# Logarithmic loss of dislocation stability during condensation

I follow one threading dislocation in a coherent $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ film on insulator while oxidation removes silicon and concentrates the germanium. The misfit drives the thread forward, and the pair of interface lines it leaves behind holds it back. I want to know how these two forces change as the film thins, and at what thickness the balance turns.

## Premises and conventions

The film has thickness $H$ and germanium fraction $x$. The unit vector $\mathbf e_3$ is the film normal, $\mathbf e_1$ is the direction in which the interface lines run, and $\mathbf e_2$ is the in-plane direction normal to them. Tensile stress is positive.

1. Oxidation removes silicon and no germanium. Diffusion keeps $x$ uniform through the film. The number $n$ of atoms per volume does not depend on $x$.
2. The film stays coherent: its in-plane lattice spacing remains that of silicon. The relaxed spacing exceeds that of silicon by the fraction $mx$, with $m>0$, and I keep the strain to first order in $mx$.
3. The film lies between the buried oxide and the growing oxide. Both interfaces are bonded and do not slip. For the dislocation energy, film and oxides form one infinite isotropic elastic medium with shear modulus $\mu$ and Poisson ratio $\nu$, both independent of $x$.
4. The misfit is the sole source of stress in the film apart from the dislocation itself, and the stack is free to expand along $\mathbf e_3$.
5. The thread is isolated, glides without lattice friction, and already trails a pair of lines much longer than $H$. A further advance therefore lengthens the pair and leaves the thread's own shape and energy unchanged.

I test stability by a small virtual advance at fixed $H$ and $x$. Let $G$ be the energy released per unit advance. The thread is stable against advance for $G<0$ and unstable for $G>0$.

## The conserved quantity

The germanium content per area is $n x H$. By premise 1 it is constant, and so is $n$. Hence

$$Q = xH = x_0H_0$$

is conserved, where the index 0 marks the start. Because $x\le 1$, the thickness obeys $H=Q/x\ge Q$, and $H=Q$ means pure germanium. Condensation runs through decreasing $H$ and increasing $x$.

## The misfit force

**Stress.** The film is squeezed to the silicon spacing, so both in-plane strains are $-mx$. Premise 4 gives $\sigma_{33}=0$. With Young's modulus $E=2\mu(1+\nu)$ and equal in-plane stresses $\sigma$, Hooke's law reads

$$-mx=\frac{\sigma-\nu\sigma}{E}.$$

Therefore

$$\sigma=-M m x,\qquad M=\frac{2\mu(1+\nu)}{1-\nu}.$$

**Work per unit advance.** The glide plane contains $\mathbf e_1$ and rises at an angle $\psi$ to the interface. Its in-plane direction normal to $\mathbf e_1$ and its normal are

$$\mathbf t=\cos\psi\,\mathbf e_2+\sin\psi\,\mathbf e_3,\qquad \mathbf n=-\sin\psi\,\mathbf e_2+\cos\psi\,\mathbf e_3 .$$

When the thread advances by unit length along $\mathbf e_1$, it sweeps a strip of area $H/\sin\psi$. Across this strip the crystal slips by the Burgers vector $\mathbf b$. The in-plane stress tensor acts on $\mathbf n$ through its 22 component alone, because $\mathbf n$ has no component along $\mathbf e_1$ and $\sigma_{33}=0$. So

$$\mathbf b\cdot\boldsymbol\sigma\,\mathbf n=b_2\,\sigma\,(-\sin\psi)=M m x\,b_2\sin\psi .$$

I choose the direction of advance for which the slip has $b_2>0$ and write $b_e=b_2$. Multiplying by the strip area cancels the angle:

$$W=M m x H b_e=M m Q b_e .$$

The fraction $x$ rises by the same factor by which $H$ falls. The misfit force therefore stays constant throughout condensation.

## The line resistance

The advancing thread leaves one line at the lower interface and one at the upper interface. They have opposite sign and lie on the same glide plane, a distance $s=H/\sin\psi$ apart.

Let $\beta$ be the angle between $\mathbf b$ and the line. The screw part of the Burgers vector is $b\cos\beta$, and the edge part, which lies along $\mathbf t$, is $b\sin\beta$. In isotropic elasticity, a straight line produces on its own glide plane, at distance $s$, shear stresses of magnitude

$$\tau_{\rm screw}=\frac{\mu b\cos\beta}{2\pi s},\qquad \tau_{\rm edge}=\frac{\mu b\sin\beta}{2\pi(1-\nu)s}.$$

By the Peach–Koehler formula, each stress acts on the matching Burgers component of the other line. As the two lines have opposite sign, both contributions attract. The attractive force per length is $K/s$ with

$$K=\frac{\mu b^2}{2\pi}\left(\cos^2\beta+\frac{\sin^2\beta}{1-\nu}\right)=\frac{\mu b^2(1-\nu\cos^2\beta)}{2\pi(1-\nu)} .$$

The last step uses $\sin^2\beta=1-\cos^2\beta$.

Let $E_1$ be the energy per length of the pair at some reference separation $s_1$ outside the cores. It includes the core energies, which I take as independent of $H$ and $x$. Pulling the lines apart from $s_1$ to $s$ costs the work

$$\int_{s_1}^{s}\frac{K}{s'}\,ds'=K\ln\frac{s}{s_1}.$$

The pair energy per length is thus

$$R(H)=E_1+K\ln\frac{H}{s_1\sin\psi}=K\ln\frac{aH}{b},\qquad a=\frac{b}{s_1\sin\psi}\,e^{E_1/K}.$$

The dimensionless number $a$ collects the core energy and the tilt of the glide plane. Each unit of advance creates a unit length of this pair, so $R$ is the resisting force on the thread. I use it where $aH>b$, so that $R>0$.

An advance that lays down a pair with the opposite slip reverses the sign of the misfit work and releases $-W-R<0$. It cannot destabilise the film, so the first direction decides.

## The balance during thinning

The energy released per unit advance is

$$G(H)=W-R=M m Q b_e-K\ln\frac{aH}{b}.$$

At constant $Q$ its slope is

$$\frac{dG}{dH}=-\frac{K}{H}<0 .$$

Thinning therefore raises $G$ steadily. The drive does not grow; the resistance shrinks, because the two interface lines come closer and their energy falls.

I define the dimensionless drive

$$\theta=\frac{M m Q b_e}{K}.$$

Setting $G=0$ gives $\ln(aH/b)=\theta$, hence the threshold

$$\boxed{H^*=\frac{b}{a}\exp\!\left(\frac{M m Q b_e}{K}\right)}$$

Since $\theta>0$, this threshold satisfies $aH^*>b$ and lies in the range where $R$ is positive. Because $G$ is strictly monotonic in $H$, there is one threshold for a given $Q$.

Substituting $\theta=\ln(aH^*/b)$ back into $G$ absorbs the core parameter into $H^*$:

$$G=K\ln\frac{H^*}{H}=K\ln\frac{x}{x^*},\qquad x^*=\frac{Q}{H^*}.$$

The stability margin $-G$ is thus logarithmic in thickness. Between the start and a later fraction $x$ it decreases by

$$K\ln\frac{H_0}{H}=K\ln\frac{x}{x_0},$$

whatever the values of $a$ and $m$.

## When the loss occurs

The film is stable at the start if $H_0>H^*$. From there, three cases follow from $H\ge Q$:

- If $H^*>Q$, the film reaches $H^*$ before it becomes pure germanium. It is unstable for smaller $H$.
- If $H^*=Q$, the balance becomes neutral at pure germanium.
- If $H^*<Q$, the film remains stable down to pure germanium.

A schedule that stops at the fraction $x_f$ ends at $H_f=Q/x_f$. An initially stable film then loses stability on the way when

$$H_f<H^*<H_0,\qquad\text{equivalently}\qquad x_0<x^*<x_f .$$

If $H_0<H^*$, the film is unstable from the start, and condensation increases $G$ further.

The sensitivity of the threshold to the germanium content is set by $\theta$. From $\ln H^*=\ln(b/a)+\theta$ and $\theta\propto Q$ I get

$$\frac{d\ln H^*}{d\ln Q}=\theta .$$

A small relative increase of $Q$ therefore raises $H^*$ by $\theta$ times that relative amount.

## The slip geometry for the illustration

I take a (001) film with $\{111\}$ glide planes and Burgers vectors along $\langle110\rangle$. For the line direction $[1\bar10]$ and $\mathbf b$ along $[101]$, the unit vectors are

$$\mathbf e_1=\frac{(1,-1,0)}{\sqrt2},\qquad \mathbf e_2=\frac{(1,1,0)}{\sqrt2},\qquad \frac{\mathbf b}{b}=\frac{(1,0,1)}{\sqrt2}.$$

The scalar products give $\cos\beta=1/2$ and $b_e=b/2$. Inserting these, together with $M$ and $K$, I find

$$\theta=\frac{2\mu(1+\nu)}{1-\nu}\,\frac{mQb}{2}\,\frac{2\pi(1-\nu)}{\mu b^2(1-\nu/4)}=\frac{8\pi(1+\nu)}{4-\nu}\,\frac{mQ}{b}.$$

The shear modulus cancels from $\theta$. At fixed $a$, it sets the size of both forces but not the thickness at which they balance.

## Numerical illustration

The film starts at 100 nm with germanium fraction 0.05 and is condensed to 0.3. I describe it by a model with these assumed parameters: mismatch coefficient $m$ = 0.04, Burgers length $b$ = 0.38 nm, Poisson ratio $\nu$ = 0.25, shear modulus $\mu$ = 60 GPa and core parameter $a$ = 1. The results below belong to this model.

The conserved quantity is $Q$ = 5 nm, so the film ends at $H_f$ = 16.7 nm. The dimensionless drive is $\theta$ = 4.41, and the energy scale of the line pair is $K$ = 10.8 eV/nm. The threshold follows as

$H^*$ = 31.2 nm, at the germanium fraction $x^*$ = 0.160.

I list forces as energies per length:

| Stage | $H$ (nm) | $x$ | $W$ (eV/nm) | $R$ (eV/nm) | $G$ (eV/nm) |
|---|---:|---:|---:|---:|---:|
| start | 100 | 0.05 | 47.4 | 60.0 | −12.5 |
| threshold | 31.2 | 0.160 | 47.4 | 47.4 | 0 |
| end | 16.7 | 0.3 | 47.4 | 40.7 | 6.76 |

The film starts stable, since $G<0$, and ends unstable, since $G>0$. The change of sign happens at constant misfit force.

The plot below shows both forces against the film thickness at fixed $Q$ = 5 nm and $a$ = 1, with the other model parameters as given above. Condensation runs from right to left: $W$ stays level while $R$ falls, ever more steeply as the film thins, and drops below $W$ at $H^*$ = 31.2 nm.

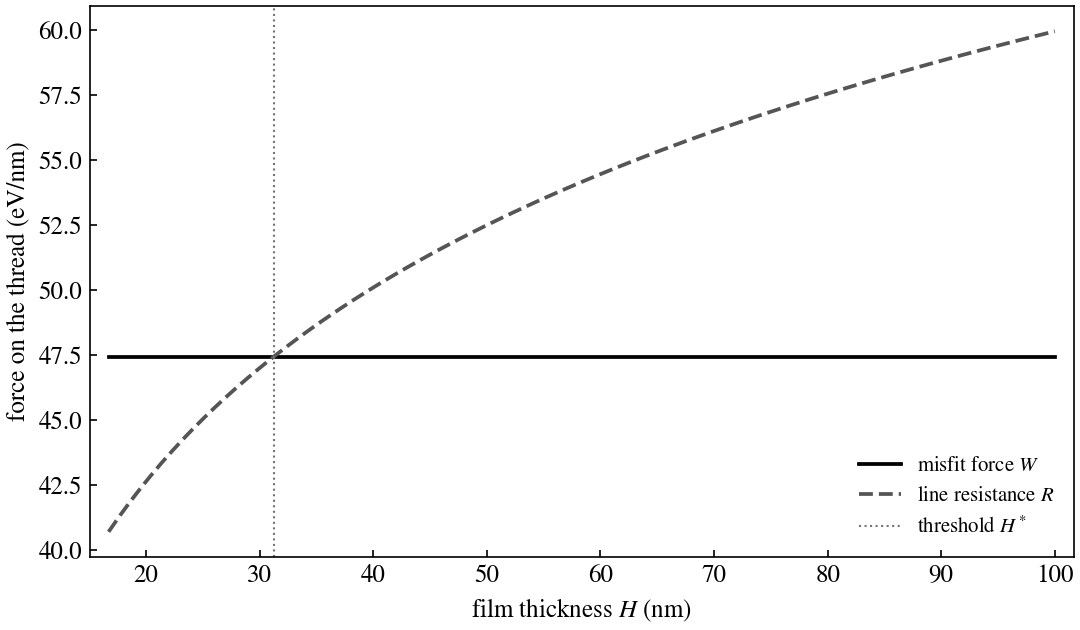

The core parameter enters $H^*$ as $1/a$, so I can state how far the conclusion depends on it. With the other parameters held, $H_f<H^*<H_0$ is equivalent to

$$\frac{b}{H_0}e^\theta<a<\frac{b}{H_f}e^\theta ,$$

which is the interval from 0.312 to 1.87. Below it the model film is unstable from the start; above it the film is still stable when condensation stops. The assumed value lies inside, so this model film loses its dislocation stability during the condensation, at a thickness of 31.2 nm.